\section*{The $X^{-3}$ law from orbital counting: a worked problem for a model of H$_2$}

\subsection*{Problem}

Consider a model of the H$_2$ molecule at a fixed bond length, described in the correlation-consistent basis sets cc-pV$X$Z with cardinal numbers $X=2,\dots,6$. The correlation energy $E_X$ is the full configuration-interaction energy minus the restricted Hartree--Fock energy, both taken in basis $X$. It is negative, and its limit for $X\to\infty$ is written $E_\infty$. The basis-set error is $\delta_X=E_X-E_\infty$. Energies are given in hartree, with $1\,\mathrm{m}E_\mathrm{h}=27.21$~meV. Three premises define the model.

\begin{enumerate}
\item \emph{Basis.} For each $l=0,\dots,X-1$, each atom carries $X-l$ radial functions, each multiplied by the $2l+1$ real spherical harmonics. This gives 2s1p for $X=2$ and 3s2p1d for $X=3$, and the same rule defines the sets beyond $X=6$. The $k$th radial function of angular momentum $l$ receives the principal quantum number $n=l+k$. All functions with the same $n$ form a shell, and the expansion ordered by shells is called the principal expansion.

\item \emph{Energy per orbital.} Natural orbitals are the eigenfunctions of the one-particle density matrix. The model assumes that the natural orbital $nlm$ lowers the energy by an amount proportional to $(n-\frac12)^{-6}$, independent of $l$ and $m$. Each label $nlm$ stands for two functions, one on each atom, which together lower the correlation energy by
\begin{equation}
\epsilon_{nlm}=A\left(n-\tfrac12\right)^{-6},\qquad n\ge 3,
\label{eq:csm}
\end{equation}
where $A>0$ is a constant energy. The shells $n=1$ and $n=2$ belong to every basis considered, and no law is assumed for them.

\item \emph{Additivity.} The lowerings add and do not depend on $X$. A basis recovers the full contribution of the shells that it contains and nothing of the others.
\end{enumerate}

The data are two assumed correlation energies,
\begin{equation}
E_3=-39.0\,\mathrm{m}E_\mathrm{h},\qquad E_4=-40.0\,\mathrm{m}E_\mathrm{h}.
\label{eq:data}
\end{equation}
Every energy computed from them is a property of the model and makes no claim about the real molecule.

\begin{enumerate}
\item[(a)] Count the functions in a shell and in a basis, and find the energy contributed by shell $n$.
\item[(b)] Find $\delta_X$ in closed form and expand it for large $X$. Determine the shift $d$ for which a single term proportional to $(X-d)^{-3}$ reproduces the first two orders.
\item[(c)] Compute $A$, $E_\infty$ and the energies for $X=2,\dots,6$.
\item[(d)] Derive the two-point extrapolation formula and find the error that it leaves, with and without the shift.
\item[(e)] Find the smallest basis whose error, without extrapolation, is below $\tau=0.1\,\mathrm{m}E_\mathrm{h}$.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Counting the orbitals}

Since $k$ runs from 1 to $X-l$, the number $n=l+k$ runs from $l+1$ to $X$. Basis $X$ therefore consists of the shells $n\le X$, and shell $n$ holds one radial function for each $l=0,\dots,n-1$. The number of labels in the shell is
\begin{equation}
\sum_{l=0}^{n-1}(2l+1)=n^2 .
\end{equation}
With two atoms, the number of basis functions is
\begin{equation}
N_X=2\sum_{n=1}^{X}n^2=\frac{X(X+1)(2X+1)}{3}.
\label{eq:count}
\end{equation}
All $n^2$ labels of a shell contribute the same amount \eqref{eq:csm}. Adding shell $n\ge3$ thus changes the energy by
\begin{equation}
E_n-E_{n-1}=-A\,t(n),\qquad t(n)=\frac{n^2}{(n-\frac12)^6}.
\label{eq:shell}
\end{equation}
The binomial series for $(1-1/2n)^{-6}$, in which $1/2n$ means $1/(2n)$, gives
\begin{equation}
t(n)=\frac{1}{n^4}+\frac{3}{n^5}+O(n^{-6}).
\label{eq:shellexp}
\end{equation}
To leading order, shell $n$ lowers the energy by $An^{-4}$: the sixth inverse power for one orbital is multiplied by the $n^2$ orbitals of the shell.

\subsubsection*{(b) Summing the omitted shells}

By additivity, the error is the sum of the lowerings from all shells outside the basis:
\begin{equation}
\delta_X=A\,T(X),\qquad T(X)=\sum_{n=X+1}^{\infty}t(n),\qquad X\ge2 .
\label{eq:tail}
\end{equation}
Every term is positive, so $E_X$ approaches $E_\infty$ monotonically from above. Put $u=n-\frac12$. Then $n^2=u^2+u+\frac14$, and
\begin{equation}
t(n)=f(u),\qquad f(u)=\frac{1}{u^4}+\frac{1}{u^5}+\frac{1}{4u^6}.
\label{eq:f}
\end{equation}

\paragraph{Closed form.} For $s>1$, the sum of $j^{-s}$ over the odd positive integers $j$ is $(1-2^{-s})\zeta(s)$, where $\zeta$ is the Riemann zeta function. Hence $\sum_{n\ge1}(n-\frac12)^{-s}=(2^s-1)\zeta(s)$. With $\zeta(4)=\pi^4/90$ and $\zeta(6)=\pi^6/945$, the three terms of \eqref{eq:f} sum to
\begin{equation}
S=\sum_{n=1}^{\infty}t(n)=\frac{\pi^4}{6}+31\,\zeta(5)+\frac{\pi^6}{60}=64.4027621,
\end{equation}
and therefore
\begin{equation}
T(X)=S-\sum_{n=1}^{X}t(n).
\label{eq:closed}
\end{equation}
The terms $t(1)$ and $t(2)$ cancel in this difference, so the law \eqref{eq:csm} has not been used outside its assumed range.

\paragraph{Expansion for large $X$.} The points $u=X+\frac12,\,X+\frac32,\dots$ are the midpoints of unit intervals that cover the range from $X$ to infinity. Taylor expansion about one midpoint gives
\begin{equation}
\int_{u-1/2}^{u+1/2}f(v)\,dv=f(u)+\frac{f''(u)}{24}+O(u^{-8}),
\end{equation}
because the odd powers integrate to zero and the fourth derivative of $f$ is of order $u^{-8}$. Summed over all intervals, the remainders are of order $X^{-7}$. The same midpoint rule, applied to $f''$, replaces the sum of $f''$ by its integral $-f'(X)$, again up to order $X^{-7}$. It follows that
\begin{equation}
T(X)=\int_X^\infty f(v)\,dv+\frac{f'(X)}{24}+O(X^{-7}).
\label{eq:midpoint}
\end{equation}
The two pieces are
\begin{align}
\int_X^\infty f(v)\,dv&=\frac{1}{3X^3}+\frac{1}{4X^4}+\frac{1}{20X^5},\\
\frac{f'(X)}{24}&=-\frac{1}{6X^5}-\frac{5}{24X^6}-\frac{1}{16X^7}.
\end{align}
Adding them yields the $X^{-3}$ law with its corrections:
\begin{equation}
\delta_X=A\left[\frac{1}{3X^3}+\frac{1}{4X^4}-\frac{7}{60X^5}-\frac{5}{24X^6}+O(X^{-7})\right].
\label{eq:law}
\end{equation}

The second coefficient needs both terms of \eqref{eq:shellexp}. By the midpoint rule, the sum of $n^{-4}$ over $n>X$ is $\frac13(X+\frac12)^{-3}+O(X^{-5})$, which equals $\frac13X^{-3}-\frac12X^{-4}+O(X^{-5})$. The sum of $3n^{-5}$ adds $\frac34X^{-4}$ and turns the coefficient $-\frac12$ into $+\frac14$. Truncating the shell energy to $An^{-4}$ before summing would thus give the correct leading term and the wrong sign for the next.

\paragraph{The shift.} Substitute $X=y+d$ in \eqref{eq:law}, with $d$ fixed, and expand in $1/y$:
\begin{equation}
T=\frac{1}{3y^3}+\frac{c_4}{y^4}+\frac{c_5}{y^5}+\frac{c_6}{y^6}+O(y^{-7}),
\qquad c_4=\frac14-d,\qquad c_5=2d^2-d-\frac{7}{60}.
\label{eq:shifted}
\end{equation}
The constant $c_6$ will drop out of the results below. The choice $d=\frac14$ removes the $y^{-4}$ term and gives $c_5=-\frac{29}{120}$, so that
\begin{equation}
\delta_X=\frac{A}{3}\left(X-\tfrac14\right)^{-3}-\frac{29A}{120X^5}+O(X^{-6}).
\label{eq:quarter}
\end{equation}
To compare a one-term form with the full sum, define the ratio
\begin{equation}
\rho_d(X)=\frac{(X-d)^{-3}}{3\,T(X)}.
\end{equation}
Equations \eqref{eq:law} and \eqref{eq:quarter} give $\rho_0=1-\frac{3}{4}X^{-1}+O(X^{-2})$ and $\rho_{1/4}=1+\frac{29}{40}X^{-2}+O(X^{-3})$. The shift lowers the relative error of the one-term form from first to second order in $1/X$.

\subsubsection*{(c) Numbers for the model}

The two energies \eqref{eq:data} differ by the contribution of shell 4, for which $t(4)=16/(7/2)^6=0.0087039$. Equation \eqref{eq:shell} then fixes the constant:
\begin{equation}
A=\frac{E_3-E_4}{t(4)}=\frac{1.0\,\mathrm{m}E_\mathrm{h}}{0.0087039}=114.89\,\mathrm{m}E_\mathrm{h}.
\end{equation}
From \eqref{eq:closed}, $T(4)=0.0060283$. The error of the $X=4$ basis is $\delta_4=A\,T(4)=0.6926\,\mathrm{m}E_\mathrm{h}$, and the limit is
\begin{equation}
E_\infty=E_4-\delta_4=-40.693\,\mathrm{m}E_\mathrm{h}=-1.107\ \mathrm{eV}.
\label{eq:limit}
\end{equation}
The remaining energies follow from $E_X=E_\infty+A\,T(X)$ and are listed in Table~\ref{tab:energies}.

\begin{table}[h]
\centering
\caption{Basis size, tail sum, error and correlation energy of the model, with the ratios of the one-term forms to the full sum. The energies for $X=3$ and $X=4$ are the assumed data.}
\label{tab:energies}
\begin{tabular}{crrrrrr}
\hline
$X$ & $N_X$ & $T(X)$ & $\delta_X/\mathrm{m}E_\mathrm{h}$ & $E_X/\mathrm{m}E_\mathrm{h}$ & $\rho_0$ & $\rho_{1/4}$\\
\hline
2 & $10$ & $0.051596$ & $5.928$ & $-34.765$ & $0.808$ & $1.205$\\
3 & $28$ & $0.014732$ & $1.693$ & $-39.000$ & $0.838$ & $1.088$\\
4 & $60$ & $0.006028$ & $0.693$ & $-40.000$ & $0.864$ & $1.049$\\
5 & $110$ & $0.003018$ & $0.347$ & $-40.346$ & $0.884$ & $1.031$\\
6 & $182$ & $0.001717$ & $0.197$ & $-40.495$ & $0.899$ & $1.021$\\
\hline
\end{tabular}
\end{table}

For all five basis sets, the unshifted form underestimates the error and the shifted form overestimates it. The unshifted form is the closer one at $X=2$, and the shifted form is closer for $X=3$ to $6$.

\subsubsection*{(d) Two-point extrapolation}

Fit the form $\widetilde E+B(X-d)^{-3}$ to the energies of two consecutive basis sets, $X-1$ and $X$. With $y=X-d$, the conditions on the unknown energies $\widetilde E$ and $B$ are
\begin{equation}
y^3E_X=y^3\widetilde E+B,\qquad (y-1)^3E_{X-1}=(y-1)^3\widetilde E+B .
\end{equation}
Subtraction eliminates $B$ and leaves
\begin{equation}
\widetilde E=E_X+w\,(E_X-E_{X-1}),\qquad w=\frac{(y-1)^3}{y^3-(y-1)^3}.
\label{eq:extrap}
\end{equation}
For the data \eqref{eq:data}, the step is $E_4-E_3=-1.0\,\mathrm{m}E_\mathrm{h}$, and the two choices of shift give
\begin{align}
d=0:&\qquad w=0.7297,\qquad \widetilde E=-40.730\,\mathrm{m}E_\mathrm{h},\\
d=\tfrac14:&\qquad w=0.6512,\qquad \widetilde E=-40.651\,\mathrm{m}E_\mathrm{h}.
\end{align}
By \eqref{eq:shell} and \eqref{eq:tail}, the weight that returns the limit \eqref{eq:limit} is $T(4)/t(4)=0.6926$. It lies between the two weights above, so the two estimates lie on opposite sides of $E_\infty$.

For general $X$, define the residual $R_d=\widetilde E-E_\infty$. Inserting $E_X=E_\infty+A\,T(X)$ in \eqref{eq:extrap} gives
\begin{equation}
R_d=A\,\frac{y^3\,T(X)-(y-1)^3\,T(X-1)}{y^3-(y-1)^3}.
\label{eq:residual}
\end{equation}
According to \eqref{eq:shifted}, $y^3T=\frac13+c_4/y+c_5/y^2+c_6/y^3+O(y^{-4})$. The constant $\frac13$ cancels in the numerator, and the difference of the $c_6$ terms is of order $y^{-4}$. The numerator becomes
\begin{equation}
-\frac{c_4}{y(y-1)}-\frac{c_5\,(2y-1)}{y^2(y-1)^2}+O(y^{-4}),
\end{equation}
while the denominator is $3y^2-3y+1$. For $d=0$ the term with $c_4=\frac14$ leads. For $d=\frac14$ that term vanishes, and the term with $c_5=-\frac{29}{120}$ leads. Thus
\begin{equation}
R_0=-\frac{A}{12X^4}+O(X^{-5}),\qquad R_{1/4}=\frac{29A}{180X^5}+O(X^{-6}).
\label{eq:resasym}
\end{equation}
Extrapolation improves the order of convergence from $X^{-3}$ to $X^{-4}$ without the shift and to $X^{-5}$ with it. At large $X$ the unshifted estimate lies below the limit and the shifted estimate above it. Table~\ref{tab:residuals} gives the residuals computed from the energies of Table~\ref{tab:energies}, without expansion in $1/X$.

\begin{table}[h]
\centering
\caption{Error of the larger basis of each pair and residuals of the two extrapolations, in microhartree.}
\label{tab:residuals}
\begin{tabular}{crrr}
\hline
$(X-1,X)$ & $\delta_X/\mu E_\mathrm{h}$ & $R_0/\mu E_\mathrm{h}$ & $R_{1/4}/\mu E_\mathrm{h}$\\
\hline
$(2,3)$ & $1692.6$ & $-90.7$ & $222.2$\\
$(3,4)$ & $692.6$ & $-37.1$ & $41.4$\\
$(4,5)$ & $346.7$ & $-16.2$ & $11.6$\\
$(5,6)$ & $197.3$ & $-8.0$ & $4.2$\\
\hline
\end{tabular}
\end{table}

For each of the four pairs, the signs are those of \eqref{eq:resasym}, and both residuals are smaller in magnitude than the error of the larger basis. Because $R_0$ is negative, an extrapolated energy need not be an upper bound to $E_\infty$, although every $E_X$ of the model is one. The unshifted formula has the smaller residual in magnitude for the pairs $(2,3)$ and $(3,4)$, and the shifted formula for $(4,5)$ and $(5,6)$.

The cardinal number $X$ is varied continuously in the figure, which shows $\delta_X$ and the magnitudes of the two residuals for the pair $(X-1,X)$, computed from the full tail sum with $A=114.89\,\mathrm{m}E_\mathrm{h}$; only integer $X$ corresponds to a basis. On the logarithmic axes the slopes tend to $-3$ for $\delta_X$, $-4$ for $|R_0|$ and $-5$ for $R_{1/4}$, and the two residual curves cross between $X=4$ and $X=5$. Both residuals lie below the target $\tau=0.1\,\mathrm{m}E_\mathrm{h}$ from $X=4$ on, whereas $\delta_X$ reaches it only between $X=7$ and $X=8$.

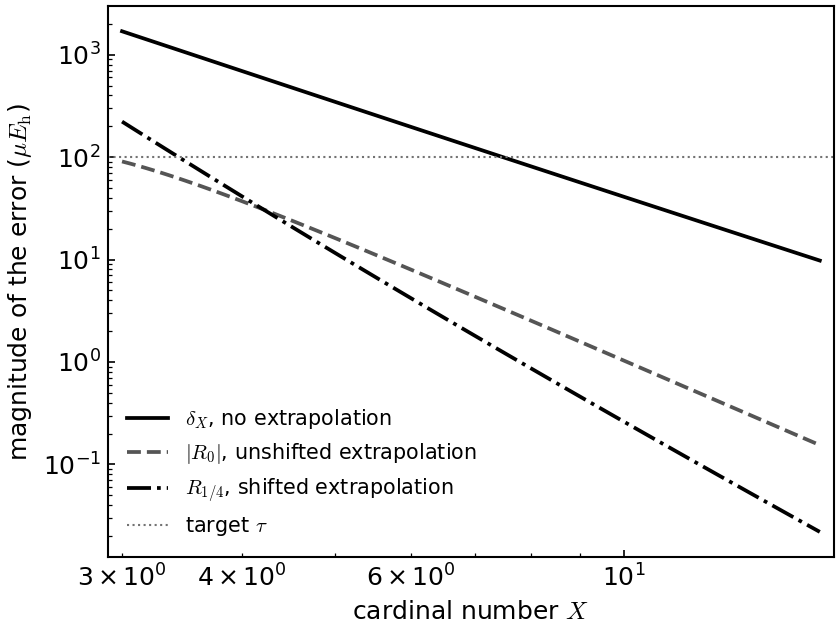

\subsubsection*{(e) The basis needed without extrapolation}

Setting the leading term of \eqref{eq:quarter} equal to $\tau$ gives the estimate
\begin{equation}
X\approx\frac14+\left(\frac{A}{3\tau}\right)^{1/3}
=\frac14+\left(\frac{114.89\,\mathrm{m}E_\mathrm{h}}{3\times 0.1\,\mathrm{m}E_\mathrm{h}}\right)^{1/3}=7.51.
\end{equation}
The closed form \eqref{eq:closed} decides between the neighbouring integers: $\delta_7=0.1226\,\mathrm{m}E_\mathrm{h}$ exceeds $\tau$, and $\delta_8=0.0813\,\mathrm{m}E_\mathrm{h}$ is below it. Since $\delta_X$ decreases monotonically, the smallest sufficient basis is $X=8$, with $N_8=408$ functions. None of the sets $X=2,\dots,6$ meets the target by itself. Both extrapolations from the pair $(3,4)$ meet it, with $N_4=60$ functions in the larger basis.

Finally, \eqref{eq:count} gives $N_X/X^3\to\frac23$ and \eqref{eq:law} gives $X^3\delta_X\to A/3$, so that
\begin{equation}
\lim_{X\to\infty}N_X\,\delta_X=\frac{2A}{9}=25.5\,\mathrm{m}E_\mathrm{h}.
\end{equation}
Under the three premises, the error at large $X$ is inversely proportional to the number of basis functions. In that limit, reducing it by a factor of ten takes ten times as many functions and a cardinal number larger by the factor $10^{1/3}=2.15$.